# When the rotated continuum bends: complex scaling in a nonparabolic band

An electron near the top of a potential barrier in a short transistor channel leaks out to source and drain. Complex scaling turns such a leaking state into a square-integrable eigenfunction with a complex energy. The standard picture contains one assumption about the band: kinetic energy is proportional to momentum squared. This tutorial locates that assumption, removes it to first order and computes the effect for a model barrier.

## The result with a parabolic band

Time dependence is $e^{-iEt/\hbar}$, so a decaying state has energy $E_r-i\Gamma/2$ with $\Gamma>0$. Take one electron in one dimension,

$$H=\frac{p^2}{2m}+V(x),$$

where $V$ is bounded and tends to the same level on both sides. That level is the threshold $E_{\rm th}$. Let $V$ be dilation-analytic: $V(xe^{i\theta})$ continues analytically from $\theta=0$ to the angles used and still decays to $E_{\rm th}$ at large $|x|$.

Replacing $x$ by $xe^{i\theta}$ replaces $p$ by $pe^{-i\theta}$:

$$H_\theta=e^{-2i\theta}\frac{p^2}{2m}+V(xe^{i\theta}),\qquad 0<\theta<\pi/2 .$$

The Aguilar–Balslev–Combes theorem then states:

- Bound-state energies and the threshold stay where they were.
- The continuum becomes the ray $E_{\rm th}+e^{-2i\theta}\varepsilon$ with $\varepsilon\ge0$.
- A resonance with $E_r>E_{\rm th}$ is a $\theta$-independent eigenvalue with a square-integrable eigenfunction once

$$\theta>\frac12\arctan\frac{\Gamma}{2(E_r-E_{\rm th})}.$$

From here on, energies are measured from the threshold, so $E_{\rm th}=0$.

## Where the assumption enters

The derivation has two steps.

**Step 1: the continuum.** The decaying potential is a relatively compact perturbation of the kinetic energy. By Weyl's theorem it leaves the essential spectrum unchanged, so the continuum of $H_\theta$ is the set of values of the scaled kinetic energy alone. For $p^2/2m$ these values are $e^{-2i\theta}\varepsilon$. The exponent 2 in $p^2$ gives the factor $e^{-2i\theta}$, and the ray is straight because this factor is the same for every $p$.

**Step 2: the isolated eigenvalues.** A real dilation is a unitary transformation and changes no eigenvalue. An isolated eigenvalue depends analytically on the complex dilation parameter and is constant along its real direction. It is therefore constant in $\theta$ as well, as long as the continuum does not touch it. This step needs an analytic kinetic energy, but not a quadratic one.

Dropping the parabolic band can therefore change the shape of the continuum and the angle needed to expose a resonance. It can also move the resonance, because the Hamiltonian is different. It does not remove the $\theta$-independence.

## A nonparabolic band

Let the kinetic energy $T$ obey

$$T(1+\alpha T)=t,\qquad t=\frac{p^2}{2m},\qquad \alpha>0,$$

and let the Hamiltonian be $T+V$. The root that vanishes at $p=0$ is

$$T=\frac{\sqrt{1+4\alpha t}-1}{2\alpha}=t-\alpha t^2+\dots$$

After scaling, $t$ takes the values $e^{-2i\theta}\varepsilon$. For $0<\theta<\pi/2$ the quantity under the root does not reach the negative real axis, so the root stays analytic. The continuum is now the curve

$$E(1+\alpha E)=e^{-2i\theta}\varepsilon,\qquad \varepsilon\ge 0 .$$

To first order in $\alpha$,

$$E=e^{-2i\theta}\varepsilon\left(1-\alpha\varepsilon e^{-2i\theta}\right),\qquad \arg E=-2\theta+\alpha\varepsilon\sin2\theta .$$

The curve leaves the threshold at the old angle $-2\theta$, and $\arg E$ then rises with $\varepsilon$, because $\sin2\theta>0$. At large $\varepsilon$ the full equation gives $E\approx\sqrt{\varepsilon/\alpha}\,e^{-i\theta}$, so the direction tends to $-\theta$.

A resonance at $w=E_r-i\Gamma/2$ with $E_r>0$ is exposed once the curve has swept past it with growing $\theta$. In the variable $E(1+\alpha E)$ the continuum is a straight ray again, so the condition is $2\theta>-\arg[w(1+\alpha w)]$, or

$$\theta>\theta_c=\frac12\left[\arctan\frac{\Gamma}{2E_r}+\arctan\frac{\alpha\Gamma}{2(1+\alpha E_r)}\right].$$

The second term is the effect of the bend. At a fixed resonance position its first-order value is $\alpha\Gamma/4$.

## How far the resonance moves

The term $-\alpha t^2$ also shifts the resonance. Let $\psi$ be the eigenfunction of the parabolic $H_\theta$. This operator is symmetric under the product $(f,g)=\int fg\,dx$, which has no complex conjugation. Insert $\psi+\delta\psi$ and $w_0+\delta w$ into the eigenvalue equation, keep first-order terms and take the product with $\psi$. The terms with $\delta\psi$ cancel, which leaves

$$\delta w=-\alpha\langle t^2\rangle,\qquad \langle t^2\rangle=\frac{(t\psi,t\psi)}{(\psi,\psi)},$$

with the scaled $t$ inside the products.

### A barrier that can be solved

Take

$$V(x)=\frac{V_0}{\cosh^2(x/a)},\qquad U_0=\frac{\hbar^2}{2ma^2},\qquad \nu=\sqrt{\frac{V_0}{U_0}-\frac14},$$

with $\nu>1/2$. This barrier is dilation-analytic for $|\theta|<\pi/2$, because the zeros of the hyperbolic cosine lie on the imaginary axis. Write $z=xe^{i\theta}/a$ and try $\psi=\cosh^s z$. Differentiating twice gives

$$-\psi''+\frac{s-s^2}{\cosh^2 z}\,\psi=-s^2\psi .$$

The barrier height requires $s-s^2=V_0/U_0$. The outgoing solution has $s=\frac12+i\nu$, and its energy is

$$w_0=-s^2U_0=\left(\nu^2-\tfrac14-i\nu\right)U_0 .$$

Along the scaled axis $|\psi|$ behaves as $\exp[(\tfrac12\cos\theta-\nu\sin\theta)|x|/a]$. It decays when $\tan\theta>1/(2\nu)$. This is the exposure condition of the theorem, since $\frac12\arctan[\nu/(\nu^2-\frac14)]=\arctan[1/(2\nu)]$.

### The average of $t^2$

Set $\mu=-s$, so that $\psi^2=\cosh^{-2\mu}z$, and define $J_\mu=\int\cosh^{-2\mu}z\,dz$ along the scaled axis. From

$$\frac{d}{dz}\left(\tanh z\,\cosh^{-2\mu}z\right)=(2\mu+1)\cosh^{-2\mu-2}z-2\mu\cosh^{-2\mu}z$$

and the decay at both ends it follows that $J_{\mu+1}/J_\mu=2\mu/(2\mu+1)$. The norm $J_\mu=\sqrt\pi\,\Gamma(\mu)/\Gamma(\mu+\frac12)$, with $\Gamma(\cdot)$ the gamma function here, is finite and nonzero at $\mu=-\frac12-i\nu$.

The eigenvalue equation gives $t\psi=U_0[-\mu^2+\mu(\mu+1)\cosh^{-2}z]\psi$. Squaring the bracket and using the ratio twice yields

$$\frac{\langle t^2\rangle}{U_0^2}=\mu^4-\frac{4\mu^4(\mu+1)}{2\mu+1}+\frac{4\mu^3(\mu+1)^3}{(2\mu+1)(2\mu+3)}=\frac{\mu^3(3\mu+4)}{(2\mu+1)(2\mu+3)} .$$

A real case checks the formula. For $\mu=2$ the same function $\cosh^{-2}(x/a)$ is the ground state of a well of depth $6U_0$, with energy $-4U_0$. The formula gives $\langle t^2\rangle=\frac{16}{7}U_0^2$, so the nonparabolic band lowers this level by $\frac{16}{7}\alpha U_0^2$ to first order.

## The first correction to the angle

Insert $w=w_0-\alpha\langle t^2\rangle$ into $2\theta_c=-\arg[w(1+\alpha w)]$ and expand the logarithm:

$$\ln[w(1+\alpha w)]=\ln w_0+\alpha\left(w_0-\frac{\langle t^2\rangle}{w_0}\right)+\dots$$

The argument is the imaginary part of the logarithm. The first correction to the exposure angle is therefore

$$\boxed{\;\Delta\theta=\frac{\alpha}{2}\,\mathrm{Im}\left(\frac{\langle t^2\rangle}{w_0}-w_0\right)=\frac{\alpha\Gamma_0}{4}+\frac{\alpha}{2}\,\mathrm{Im}\frac{\langle t^2\rangle}{w_0}\;}$$

where $\Gamma_0=2\nu U_0$ is the parabolic width. The first part comes from the bend of the continuum, the second from the shift of the resonance.

## Size in a model channel

The model channel has these assumed parameters: barrier length $a=$ 5 nm, effective mass 0.05 electron masses, barrier height $V_0=$ 0.3 eV and nonparabolicity $\alpha=$ 0.5 eV⁻¹. They give $U_0=$ 30.5 meV and $\nu=$ 3.10. Because $|w_0|=V_0$, the expansion parameter is $\alpha|w_0|=\alpha V_0=$ 0.150.

| Quantity | Parabolic | With first-order shift |
|---|---|---|
| $E_r$ (meV) | 284.8 | 287.7 |
| $\Gamma/2$ (meV) | 94.40 | 96.13 |

The resonance moves up by 2.95 meV, and its full width $\Gamma$ grows by 3.46 meV.

The exposure angle is 9.17° for the parabolic band. Its first correction is

$$\Delta\theta=\ 1.42^\circ ,$$

which is 15.5 percent of the parabolic angle. The bend contributes 1.35° and the shift 0.0680°. The bend is thus more than ten times as important here.

The corrected angle is 10.6°. Inserting the shifted resonance into the unexpanded formula for $\theta_c$ gives 10.4°. The two values differ in terms of order $\alpha^2$.

## What this changes in a calculation

Suppose the scaling angle is set to 10°. Compare the depth of the continuum below the real axis with the depth of the resonance, both at the real part $E_r$ of the resonance.

- **Parabolic band.** The ray lies at depth $E_r\tan2\theta=$ 103.6 meV. The resonance lies at 94.40 meV, above the ray, so it is exposed.
- **Nonparabolic band.** The depth $d$ of the curve follows from $\arctan(d/E_r)+\arctan[\alpha d/(1+\alpha E_r)]=2\theta$, which gives 91.83 meV. The resonance, placed by the first-order shift, lies at 96.13 meV. It is below the curve and remains hidden.

The continuum of the nonparabolic band lies closer to the real axis than the parabolic ray over the whole energy range shown. Both are drawn in the complex energy plane at $\theta=$ 10°, with $\alpha=$ 0.5 eV⁻¹ for the nonparabolic band, and the points mark the resonances of the model channel. The parabolic resonance lies above its ray, while the nonparabolic one, placed by the first-order shift, lies below its curve.

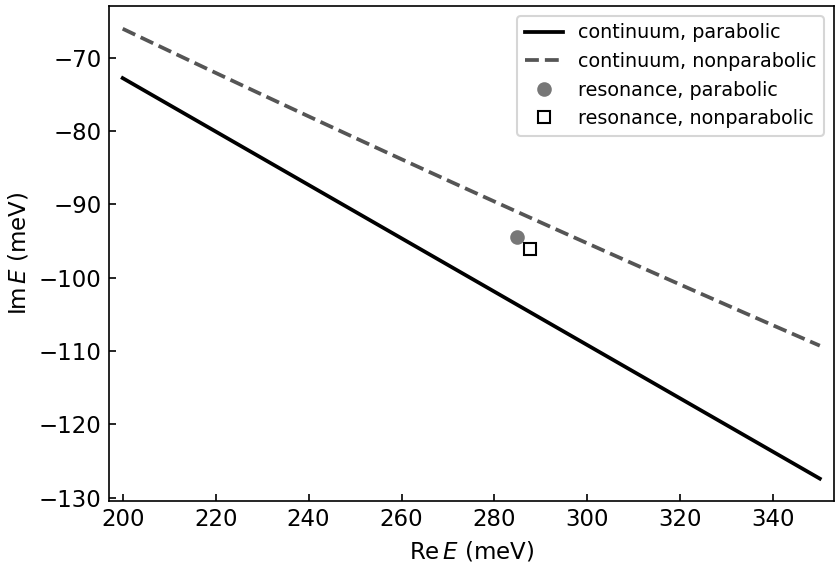

An angle that suffices for the parabolic model thus fails in this nonparabolic one. Two rules follow for a Hamiltonian of the form $T+V$:

1. Choose $\theta$ from the formula for $\theta_c$ that contains both arctangents.
2. Plot $E(1+\alpha E)$ instead of $E$. The continuum then lies on a straight ray at angle $-2\theta$, and an exposed resonance lies between that ray and the positive real axis.